# One vibration, two clocks

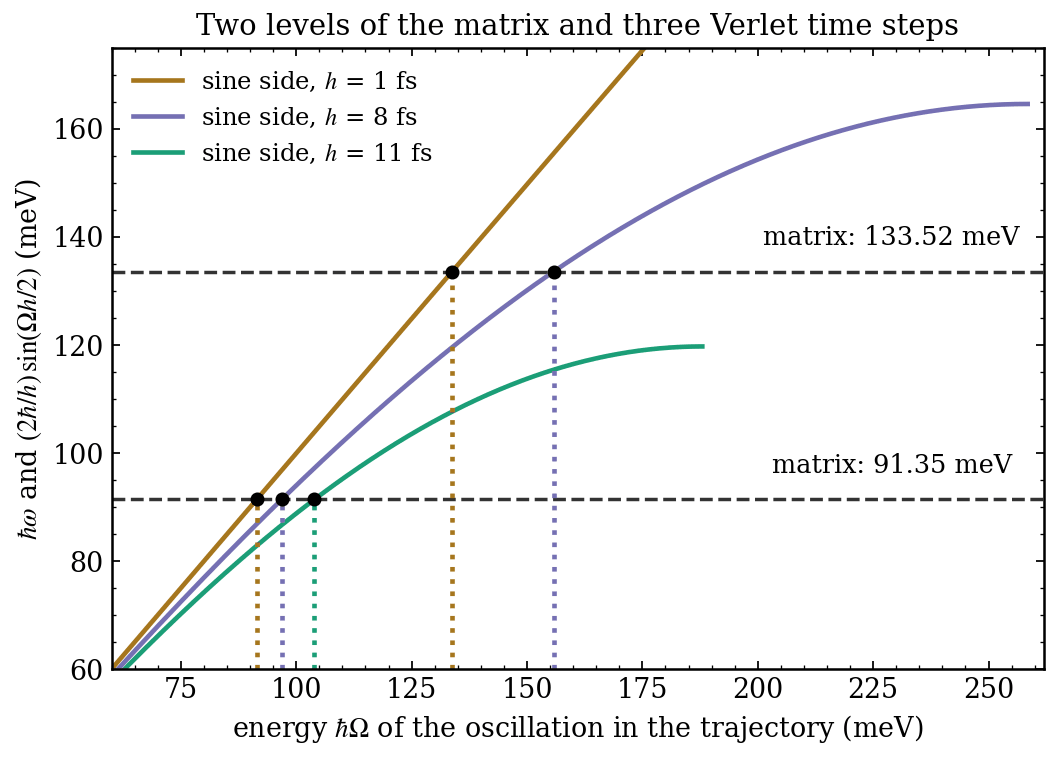

Atoms in a crystal vibrate, and a computer can find the pace in two ways. It can work out how stiffly the atoms are held and how heavy they are, and calculate the frequencies without moving anything. Or it can set the atoms going and time their swings.

The dashed lines show the first answer for two vibrations in a simple spring model of cristobalite, a crystalline form of silica. Frequencies are given as energies: the higher the energy, the faster the swing. The second answer is on the horizontal axis, where the dotted lines land. It depends on the time step $h$, the interval between one computed set of positions and the next.

## From one answer to the other

Follow the two purple dotted lines down, for steps of 8 femtoseconds, and divide the larger reading by the smaller. The result is about 1.6, yet the dashed lines have a ratio of only 1.46. A clock running at the wrong rate would stretch both readings equally and leave their ratio alone. Here the faster vibration is stretched more.

The cause is how the program follows a bend. It judges the curvature of the motion from three successive positions, which underestimates the curvature of a smooth wave. But the springs demand a definite curvature for each displacement. The stepped motion can supply it only by swinging faster, and the quicker the wave, the more curvature is missed.

Since the error follows an exact rule for small swings, it can be undone. Start at a reading on the horizontal axis, go up to the curve for your time step, then go left. You arrive at the stiffness answer.

## Where the bridge ends

Now look for the place where the green curve meets the upper dashed line. There is none: the curve levels off too low. With steps of 11 femtoseconds, no steady swing can supply the curvature that the springs demand. Any trace of this vibration would grow from step to step, and the simulation would blow up.

How many steps does a swing need? The upper vibration truly takes 31 femtoseconds, so steps of 11 give it $31/11\approx2.8$ per swing. To record a wave that already exists, anything above two snapshots per swing is enough to tell its frequency. Here the snapshots also have to produce the wave, and that costs more. Each curve peaks at a height of $2\hbar/h$, where $\hbar$ is Planck's constant divided by $2\pi$. A vibration below that height has a true period longer than $\pi h$.

So the minimum is neither two steps per swing nor three, but $\pi$.